Student: A rate calculation needs the energy of the saddle between two minima. Suppose I string copies of the system between the minima, join them with springs and relax the chain. Why should it miss the saddle?

Lecturer: Because a chain under tension pulls toward the inside of a bend. We will find how far it moves, what that does to the barrier, and how a projection of the forces removes the shift. First the premises. A configuration is a point R in a Euclidean space of Cartesian coordinates, without mass weighting, and the potential energy V(R) is smooth. A minimum energy path is a smooth curve from one minimum over a saddle to another. On it the gradient has no component perpendicular to the curve, and the Hessian of V is positive definite in the perpendicular directions. With arc length s and unit tangent t = dR/ds, the first condition reads

∇V − (∇V·t)t = 0.  (1)

The curvature κ ≥ 0 and the unit normal n are defined by dt/ds = κn, so n points toward the centre of curvature.

Student: And what do the springs add?

Lecturer: Take configurations Rᵢ, called images, with i = 0, 1, …, N. The first and last are fixed at the minima. Neighbours are joined by springs of zero rest length and a common constant k > 0. The plain elastic band is a stationary point of

S = Σ V(Rᵢ) + (k/2) Σ |Rᵢ₊₁ − Rᵢ|²,  (2)

where the first sum runs over the movable images and the second over the N springs. Each movable image belongs to two springs, so the force on it, minus the gradient of S with respect to Rᵢ, is

Fᵢ = −∇V(Rᵢ) + k(Rᵢ₊₁ − 2Rᵢ + Rᵢ₋₁).  (3)

The barrier that the band reports is V at its highest image minus V at the initial minimum.

Student: Then I put the images on the path at equal distances. Each is pulled equally hard from both sides, and the springs cancel.

Lecturer: The pulls have equal size, but on a bend they are not opposite. Let the images be an arc length h apart, and expand:

R(s ± h) = R(s) ± ht + (h²/2)κn ± (h³/6)R‴ + O(h⁴),

where R‴ is the third derivative with respect to s. The odd terms cancel in the sum, which leaves

k[R(s + h) − 2R(s) + R(s − h)] = kh²κn + O(h⁴).  (4)

By (1) the true force −∇V has no component along n on the path. Nothing balances the force (4), so the images move toward the inside of the bend. That is corner cutting.

Student: But once they move, their spacing and the curvature of the chain change too. You cannot just keep using (4).

Lecturer: Then let us take a valley in which the force balance can be written without any expansion. In plane polar coordinates r and θ, let

V = U(θ) + (C/2)(r − ρ)²,  (5)

with a transverse force constant C > 0. The profile U is even in θ. It rises monotonically from minima U = 0 at θ = ±Θ to a maximum U = E₀ at θ = 0. Write e for the outward radial unit vector and t for the unit vector of increasing θ. Then, with U′ = dU/dθ,

∇V = C(r − ρ)e + (U′/r)t.  (6)

On the arc r = ρ the gradient is tangential, so this arc satisfies (1). It is the minimum energy path, with κ = 1/ρ and n = −e, and the true barrier is E₀.

Now let image i have coordinates rᵢ and θᵢ, and call the angles to its neighbours φ₊ = θᵢ₊₁ − θᵢ and φ₋ = θᵢ − θᵢ₋₁, both between 0 and π/2. In the unit vectors at image i,

Rᵢ = rᵢe,
Rᵢ₊₁ = rᵢ₊₁(e cos φ₊ + t sin φ₊),
Rᵢ₋₁ = rᵢ₋₁(e cos φ₋ − t sin φ₋).

Insert these and (6) into (3) and set Fᵢ = 0. The component along e gives

−C(rᵢ − ρ) + k(rᵢ₊₁ cos φ₊ + rᵢ₋₁ cos φ₋ − 2rᵢ) = 0,  (7)

and the component along t, multiplied by rᵢ, gives

k rᵢ(rᵢ₊₁ sin φ₊ − rᵢ₋₁ sin φ₋) = U′(θᵢ).  (8)

Student: I see neither a spacing nor a curvature in (7).

Lecturer: Introduce the inward displacement dᵢ = ρ − rᵢ. Measure each spacing as the chord between the points of the path that lie at the angles of the images, h₊ = 2ρ sin(φ₊/2) and h₋ = 2ρ sin(φ₋/2). For small angles the chord agrees with the arc length used in (4) to leading order. The half-angle formula gives ρ(1 − cos φ₊) = κh₊²/2, and likewise for φ₋. Substituting rᵢ = ρ − dᵢ in (7) and moving the terms without d to the right, we get

(C + 2k)dᵢ − k(dᵢ₊₁ cos φ₊ + dᵢ₋₁ cos φ₋) = kκ(h₊² + h₋²)/2.  (9)

Consider a stretch of the band with equal angles φ, hence equal spacings h, and with a common displacement d*. The left side becomes [C + 2k(1 − cos φ)]d*, and 2(1 − cos φ) = h²κ². Therefore

d* = kh²κ/(C + kh²κ²).  (10)

The second term in the denominator answers your objection: a band that has moved inward is shorter and pulls less. Its weight relative to C is ε = kh²κ²/C. For ε ≪ 1 the displacement reduces to

d = kh²κ/C,  (11)

which is the force (4) divided by the transverse force constant. The two are related by d* = d/(1 + ε), and ε = κd is the displacement (11) in units of the radius of the path.

Student: Relaxing a system lowers its energy. So I would expect the barrier to come out too low.

Lecturer: Relaxation lowers S, and the barrier is read from V. Take N even and the band symmetric about θ = 0, so that the middle image lies at the angle of the saddle. By (5) its energy is E₀ + Cd²/2. With (11), the reported barrier is too high by

ΔE = Cd²/2 = k²h⁴κ²/(2C).  (12)

You can see who pays. Each spring shortens from h to h(1 − κd), so to first order its energy falls by kh²κd = k²h⁴κ²/C. That is twice the rise (12) in V. The sum S goes down while the image climbs the wall of the valley.

Student: You assumed a common displacement, but the end images are fixed and have none. With a single movable image, (9) gives d₁ = kh²κ/(C + 2k), and that is not your formula.

Lecturer: So we need a condition on the distance from the ends. Keep the angles equal for now, φ = 2Θ/N, and solve (9) with zero displacement at i = 0 and i = N. The equation is linear, and d* is a particular solution. For the homogeneous part try cosh[λ(i − N/2)], which has the symmetry of the band. Since cosh(x + λ) + cosh(x − λ) = 2 cosh λ cosh x, it is a solution if

cosh λ = (C + 2k)/(2k cos φ).  (13)

The right side exceeds 1, so there is a real λ > 0. Fixing the amplitude by the end conditions gives

dᵢ = d* [1 − cosh(λ(i − N/2))/cosh(λN/2)].  (14)

For N = 2 the middle displacement is d*(1 − 1/cosh λ), and inserting (10) and (13) returns your kh²κ/(C + 2k). For general N the fixed ends reduce the middle displacement by the fraction 1/cosh(λN/2). Thus (11) requires cosh(λN/2) ≫ 1.

Student: You also assumed equal angles, and you have not used (8) at all.

Lecturer: Equation (8) decides how equal they are. Assign to the spring between images i and i + 1 the quantity Jᵢ = k rᵢrᵢ₊₁ sin(θᵢ₊₁ − θᵢ). Then (8) says

Jᵢ − Jᵢ₋₁ = U′(θᵢ).

On the way up U′ is positive, so J grows from spring to spring: the upper spring has to hold the image against the slope. Add these equations from the foot of the barrier to its top. The left side telescopes to the total growth of J. For many images at nearly equal angles φ, the right side is a Riemann sum for (1/φ)∫U′ dθ = E₀/φ. For small φ and small displacements we also have J ≈ kρ²φ and h ≈ ρφ. The relative growth of J is then

σ = E₀/(kρ²φ²) = E₀/(kh²).  (15)

The radii in J vary by a fraction of order ε. So the spacing at the top exceeds that at the foot by the fraction σ, plus a term of order ε. The images slide away from the saddle, and nearly equal spacing requires σ ≪ 1. Altogether, the premises of (11) and (12) are

E₀ ≪ kh² ≪ Cρ² and cosh(λN/2) ≫ 1,

with a symmetric band and an image at the angle of the saddle.

Student: The error (12) goes as k²h⁴. I can make it as small as I please with softer springs or more images.

Lecturer: Both remedies act through the one combination kh², and (15) has that combination in its denominator. Multiply (11) by (15):

σd = κE₀/C.  (16)

The right side contains neither k nor N. Within our premises, halving the corner cutting doubles the sliding. If you go to the extreme k = 0, equation (8) demands U′(θᵢ) = 0, so every image sits at a stationary point of U and the slopes of the barrier carry no images.

Student: Your valley has one transverse direction. A crystal has many. Which force constant is C then?

Lecturer: Keep the premises of small displacements, nearly equal spacing and neighbours displaced nearly alike, so that the transverse spring force is fn with f = kh²κ, as in (4). Let H be the Hessian at the saddle, restricted to the directions perpendicular to t. It is positive definite and so has an inverse. To first order the transverse displacement q obeys Hq = fn, whence q = fH⁻¹n. Its component along n is f n·H⁻¹n, and the rise in energy is q·Hq/2 = (f²/2) n·H⁻¹n. These are (11) and (12) with

1/C = n·H⁻¹n.  (17)

If n is an eigenvector of H, then C is its eigenvalue.

Student: So the springs are needed to space the images, and by (16) they spoil the path when they do. How can you have one without the other?

Lecturer: The two effects come from different components. The spring force along the path spaces the images, and the spring force across it cuts the corner. The true force across the path drives the images into the valley, and the true force along it makes them slide. We keep the first of each pair and discard the second. This projection is called nudging, and the result is the nudged elastic band.

The path is not known in advance, so the tangent has to be built from the images. Assume that the two neighbours of each movable image do not coincide, and define

τᵢ = (Rᵢ₊₁ − Rᵢ₋₁)/Dᵢ, with Dᵢ = |Rᵢ₊₁ − Rᵢ₋₁|.  (18)

Write ∇V⊥ = ∇V − (∇V·τᵢ)τᵢ for the perpendicular gradient at image i. The nudged force is

Gᵢ = −∇V⊥ + k[(Rᵢ₊₁ − 2Rᵢ + Rᵢ₋₁)·τᵢ]τᵢ,  (19)

and a fixed point is a band on which every Gᵢ vanishes.

Student: There is still a k in (19). Why should the fixed points not depend on it?

Lecturer: Call the two links A = Rᵢ₊₁ − Rᵢ and B = Rᵢ − Rᵢ₋₁, with lengths ℓ₊ and ℓ₋. The second difference in (19) is A − B, and τᵢ = (A + B)/Dᵢ. Hence

(Rᵢ₊₁ − 2Rᵢ + Rᵢ₋₁)·τᵢ = (A − B)·(A + B)/Dᵢ = (ℓ₊² − ℓ₋²)/Dᵢ.

The two terms of (19) are orthogonal by construction, so

|Gᵢ|² = |∇V⊥|² + k²(ℓ₊² − ℓ₋²)²/Dᵢ².  (20)

A sum of two squares vanishes when, and only when, both vanish. For k > 0 the fixed points are therefore the solutions of

∇V⊥ = 0 and ℓ₊ = ℓ₋ at every movable image.  (21)

Neither condition contains k. A band that is a fixed point for one positive k is a fixed point for every positive k. In the plain band the spring force and the true force balance each other, so their ratio enters the positions. Here they are perpendicular, and each has to vanish by itself. This argument holds in any dimension and makes no use of the model (5) or of small ε and σ.

Student: But (21) uses your τ, and the minimum energy path (1) uses the true tangent t. You may have exchanged one error for another.

Lecturer: Check it in the valley (5) first. Put the images on r = ρ at equal angles φ. The links are then equal, which is the second condition of (21). The chord between the neighbours is Rᵢ₊₁ − Rᵢ₋₁ = (2ρ sin φ)t, so τᵢ = t. By (6) the gradient is parallel to t, which is the first condition. Images on the true path, evenly spaced, form a fixed point for every k.

For a plane path of varying curvature, subtract the two expansions that led to (4):

R(s + h) − R(s − h) = 2ht + (h³/3)R‴ + O(h⁵).

In the plane dn/ds = −κt, so R‴ = (dκ/ds)n − κ²t. The ratio of the normal to the tangential component shows that τ is tilted from t by the angle (h²/6)dκ/ds, to leading order. Images on the true path then feel a perpendicular force of size |dV/ds| times that angle. This residue contains no k and falls as h². Since (21) keeps the links equal for any h, you can reduce it by adding images without paying in sliding.

Student: You threw away parts of a gradient. What function does the nudged band minimize?

Lecturer: In general G is not the gradient of any function, as the same valley shows. Start from the evenly spaced arc and displace the images inward by small amounts dᵢ at fixed angles. The chord between the neighbours acquires the component (dᵢ₊₁ − dᵢ₋₁) cos φ along n, while its component along t is 2ρ sin φ to lowest order. So τᵢ tilts toward n by the angle (dᵢ₊₁ − dᵢ₋₁)/(2ρ tan φ). The term (∇V·τᵢ)τᵢ in Gᵢ, of size U′/ρ, tilts with it. The spring term has a first-order size and a first-order tilt, so its normal component is of second order. To first order, then,

Gᵢ·n = −Cdᵢ + U′(θᵢ)(dᵢ₊₁ − dᵢ₋₁)/(2ρ² tan φ).  (22)

For a gradient, the derivative of the normal force on image i with respect to dᵢ₊₁ would equal that of the normal force on image i + 1 with respect to dᵢ. By (22) the first is U′(θᵢ)/(2ρ² tan φ) and the second is −U′(θᵢ₊₁)/(2ρ² tan φ). For two images on the same slope they have opposite signs. That is why we defined the nudged band through the zeros of G. Notice also that the driving term kh²κ of (9) is absent from (22).

Student: Does a fixed point give me the barrier, then?

Lecturer: In our valley the fixed point we found, the evenly spaced arc, gives the values of U at equally spaced angles. For even N the middle image is on the saddle and the reported barrier is E₀. For odd N the two highest images lie at θ = ±φ/2 and report U(φ/2), which is below E₀. At this fixed point the images lie on the path; having one on the saddle is a further condition, met here by symmetry and even N.

Student: I would like to see the size of all this for a real jump, with the plain band solved in full.

Lecturer: Take an oxygen vacancy in cubic perovskite SrTiO₃. The lattice constant is a = 3.905 Å, a compiled room-temperature value listed by Zhang (2017). With a titanium site at the origin, the nearest oxygen sites lie at a distance a/2 along the cube axes, so two adjacent ones subtend a right angle. One of them is vacant, and the ion on the other jumps into it.

We model the jump as the motion of that ion in the plane of the three sites, in the potential (5). Assume that the path keeps its distance from the titanium site, so that ρ = a/2 = 1.952 Å, κ = 0.512 Å⁻¹ and Θ = π/4. Assume also the profile U = E₀ cos²(2θ), a barrier E₀ = 0.6 eV and a force constant C = 10 eV/Å². The results belong to this model and are not properties of the material.

Choose N = 4 and k = 5 eV/Å². Equal angles φ = π/8 give h = 0.762 Å, and (11) and (12) give

d = 0.149 Å and ΔE = 0.110 eV.

The quantities that our premises require to be small are ε = 0.0761, σ = 0.207 and 1/cosh(λN/2) = 0.119. The shortening of the band, by (10), lowers the displacement to 0.138 Å. The fixed ends, by (14), lower it at the middle image to 0.122 Å.

Student: That still leaves out the sliding.

Lecturer: To include it, put the five images at the angles −π/4, −ψ, 0, ψ, π/4 and the radii ρ, ρu, ρw, ρu, ρ. With g = k/C, equation (7) for the middle image and for its neighbour reads

(1 + 2g)w = 1 + 2gu cos ψ,
(1 + 2g)u = 1 + gw cos ψ + g cos(π/4 − ψ).

Eliminating w gives

u = [(1 + 2g)(1 + g cos(π/4 − ψ)) + g cos ψ]/[(1 + 2g)² − 2g² cos²ψ].

The middle image satisfies (8) by symmetry. For the image at ψ, where U′ = −2E₀ sin 4ψ, equation (8) becomes

kρ²u[sin(π/4 − ψ) − w sin ψ] + 2E₀ sin 4ψ = 0.  (23)

With u and w inserted, this is one equation for ψ. Its numerical solution is ψ = 0.445 rad, against 0.393 rad for equal angles, and the inner springs are 1.24 times as long as the outer ones. The wider spacing at the top raises the middle displacement to ρ(1 − w) = 0.144 Å. The sliding thus works against the other two corrections, and the estimate (11) ends up 3.3 percent above the full result. The middle image is the highest and reports a barrier of 0.704 eV, too high by 0.104 eV.

Student: And with softer springs?

Lecturer: For k = 2 eV/Å², equation (23) gives a displacement of 0.0780 Å and an excess barrier of 0.0304 eV. Both are smaller, but the ratio of inner to outer spring length has grown to 1.56. Now σ = 0.517, and (11) with equal spacing underestimates the displacement, giving 0.0595 Å.

You can see the estimate (11) pass from below the full result to above it as the springs stiffen, in this plot of the middle displacement against k for N = 4, E₀ = 0.6 eV and C = 10 eV/Å². The shortening (10) and the fixed ends (14) each lower the estimate, and the gap from (14) up to the full result is the effect of the sliding. The fixed point of the nudged band stays on the arc for every k.

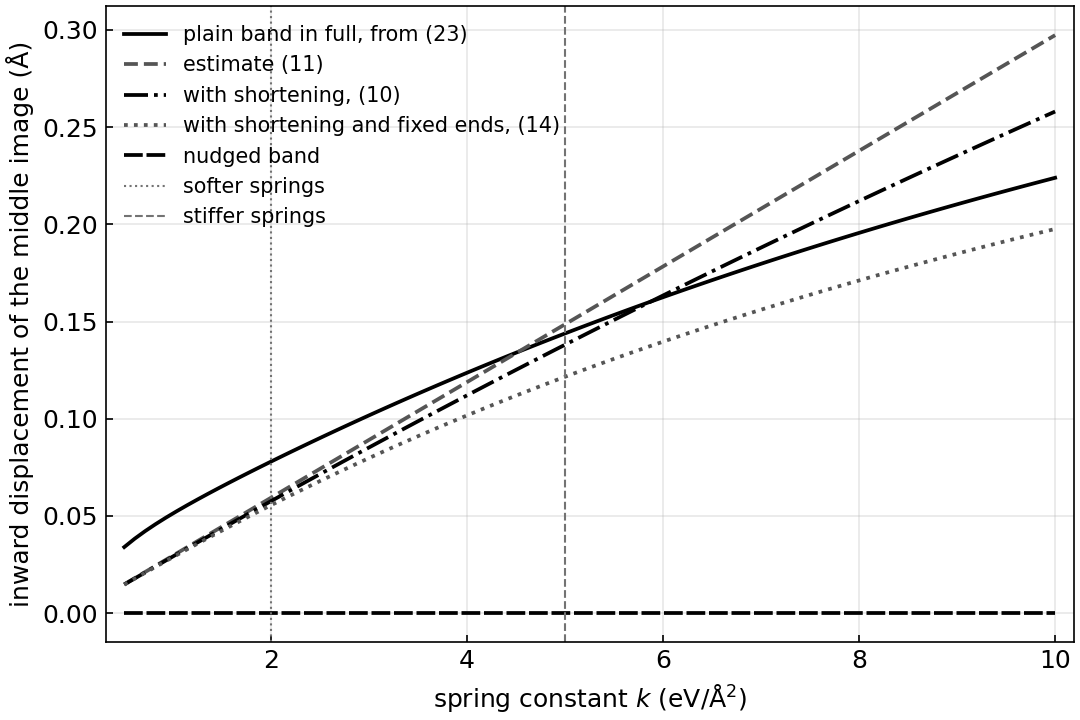

For a rate proportional to exp(−E/k_BT), with barrier E, Boltzmann constant k_B and a fixed prefactor, an excess ΔE divides the rate by exp(ΔE/k_BT). At T = 600 K the plain band makes the jump too slow by a factor of 7.4 with the stiffer springs and 1.8 with the softer ones. The nudged band has a fixed point common to both: five images on the arc, 0.762 Å apart, with the middle one on the saddle at the model's barrier of 0.6 eV.